FOCAL LENGTH OF A REFLOWED RESIST MICROLENS

Lecturer: The model system is a novolac resist cylinder, 30 µm wide and 8 µm thick, on fused silica. It melts, its surface comes to equilibrium, and it cools into a lens. Solvent loss leaves an assumed fraction s = 0.90 of the cylinder's volume, and the rim spreads to an assumed final width of 31 µm. The cooled resist has an assumed refractive index n = 1.6. Collimated light enters through the silica along the lens axis. We want the paraxial focal length f in air, measured from the apex. Your sheet is marked wrong from the outset, so read it out and we will find the fault.

WRONG ATTEMPT

Student: I call the cylinder's radius a and its height t, and the cap's height h.

(W1) The cap has the cylinder's volume and the cylinder's rim:
V = πa²t, rim radius a.

(W2) A spherical cap with that rim has V = π(a²h/2 + h³/6), so
t = h/2 + h³/(6a²), which gives h = 12.9 µm.

(W3) The sphere's radius is R = (a² + h²)/(2h) = 15.2 µm, so
f = R/(n − 1) = 25.3 µm. (WRONG ANSWER)

END OF WRONG ATTEMPT

THE SYMPTOM

Lecturer: Suppose a surface profile of the cooled lens reads a height of 11.4 µm. Your cap stands 1.5 µm higher.

Student: Then I would blame the profile. My cubic is solved correctly.

Lecturer: It is, so leave the profile aside and count resist. Your cap holds 5655 µm³. What does the problem leave on the silica?

Student: The fraction s of πa²t, which is 5089 µm³. My cap contains more resist than there is.

Lecturer: And its rim is 30 µm wide, where the problem puts it at 31 µm. Both contradictions come from the data you were given, without any profile.

THE FAULTY LINE

Student: So is the cap formula in W2 at fault?

Lecturer: No, W1 is. It takes the starting volume and the starting rim as the final ones. The geometry in W2 and the optics in W3 hold for any spherical cap, provided they receive the final volume and the final rim radius.

THE MENDED DERIVATION

Student: Why should the cap still be spherical if solvent leaves and the rim moves?

Lecturer: We need premises for that. Both changes end while the resist is fluid, the surface then reaches equilibrium, and cooling preserves its shape. The final rim is a circle of radius b, the surface tension is uniform, and gravity is neglected. The pressure inside the resist is then uniform, and the Young–Laplace law makes the mean curvature constant. Let ψ be the downward slope angle of the surface at distance r from the axis. For an axisymmetric surface,

(1/r) d(r sin ψ)/dr = 2/R,

with R a constant. Integration gives r sin ψ = r²/R + c. At r = 0 the left side vanishes, so c = 0 and sin ψ = r/R. That is a circular profile of radius R.

Student: Fine. Now the volume.

Lecturer: At depth z below the apex, the cross-section has area π(2Rz − z²). At the rim z = h and the radius is b, so b² = 2Rh − h², or

R = (b² + h²)/(2h).

Integrating the area from z = 0 to h and inserting this R gives

V = π(b²h/2 + h³/6).

The final volume is sπa²t. The mended balance is therefore

s a²t = b²h/2 + h³/6.

Student: With s = 1 and b = a that is my equation again.

Lecturer: Yes, your equation is the case of constant volume and a pinned rim. The right side of the balance grows with h, so there is one positive root. Define k = s a²t/b³ and write h = b(u − 1/u) with u > 0. Since

(u − 1/u)³ + 3(u − 1/u) = u³ − 1/u³,

the balance becomes u³ − 1/u³ = 6k. This is a quadratic equation for u³, and its positive solution is

u³ = 3k + √(9k² + 1).

Student: I get k = 0.435, u = 1.434 and h = 11.4 µm. That differs from the supposed profile reading by 0.02 µm.

Lecturer: Now the optics.

Student: Here I object. The silica has its own refractive index, and it appears nowhere in f = R/(n − 1).

Lecturer: The light is collimated along the axis, so it meets the flat silica faces at normal incidence and passes them undeviated. The curved surface is where it bends. A ray at distance r from the axis meets that surface at an angle θ to the normal, with sin θ = r/R. It leaves at θ′, with sin θ′ = n sin θ. To first order in r, the deviation is

θ′ − θ = (n − 1)r/R.

The ray reaches the axis after a distance r divided by this angle, so

f = R/(n − 1) = (b² + h²)/(2h(n − 1)).

Student: Then R = 16.2 µm and f = 27.0 µm.

THE SIZE OF THE ERROR

Lecturer: Compare the two results.

Quantity: wrong attempt; mended result
Height h: 12.9 µm; 11.4 µm
Radius of curvature R: 15.2 µm; 16.2 µm
Focal length f: 25.3 µm; 27.0 µm

Your focal length is too short by 1.75 µm, or 6.5 % of the mended value. Your height is too large by 13 %.

Student: I ignored two effects. Couldn't they have cancelled?

Lecturer: Check the signs. Let C = V/π = b²h/2 + h³/6. With the rim held fixed,

dR/dC = −(b² − h²)/(h²(b² + h²)).

This is negative for h < b. Your cap starts with h < a, and removing volume lowers h further, so solvent loss increases R. With the volume held fixed,

dR/db = 2b³/(h(b² + h²)),

which is positive. Spreading the rim increases R as well. At fixed n, both effects lengthen f, so here they add.

Student: And if the rim had retreated?

Lecturer: Then b would fall, and the second effect would shorten f and oppose the first. For the outward motion in this problem, take the effects one at a time. Solvent loss with a pinned rim gives f = 25.7 µm. Spreading at constant volume gives f = 26.5 µm. Both lie above your 25.3 µm, and the spreading contributes the larger shift.

The plot below shows f against the final rim width 2b, with s = 0.90 and with s = 1, for the same cylinder, 30 µm wide and 8 µm thick, and n = 1.6. Both curves rise with the rim width, and the one with solvent loss lies higher. It meets your wrong value only where the rim is slightly narrower than the cylinder, so that the retreat cancels the solvent loss.

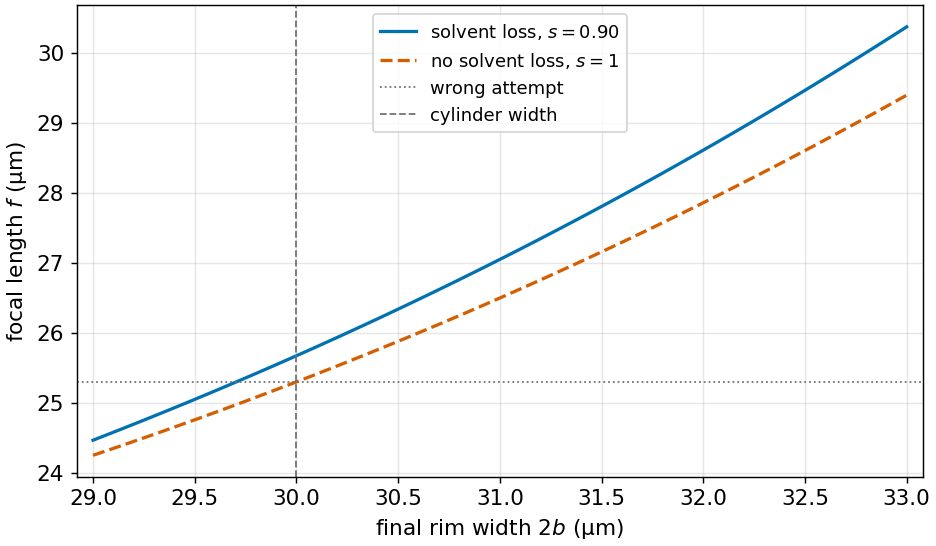

Student: So a correction for solvent alone would still leave my focal length 1.38 µm short.

Lecturer: Yes, in this model. The final rim radius has to enter both the volume balance and the radius of curvature.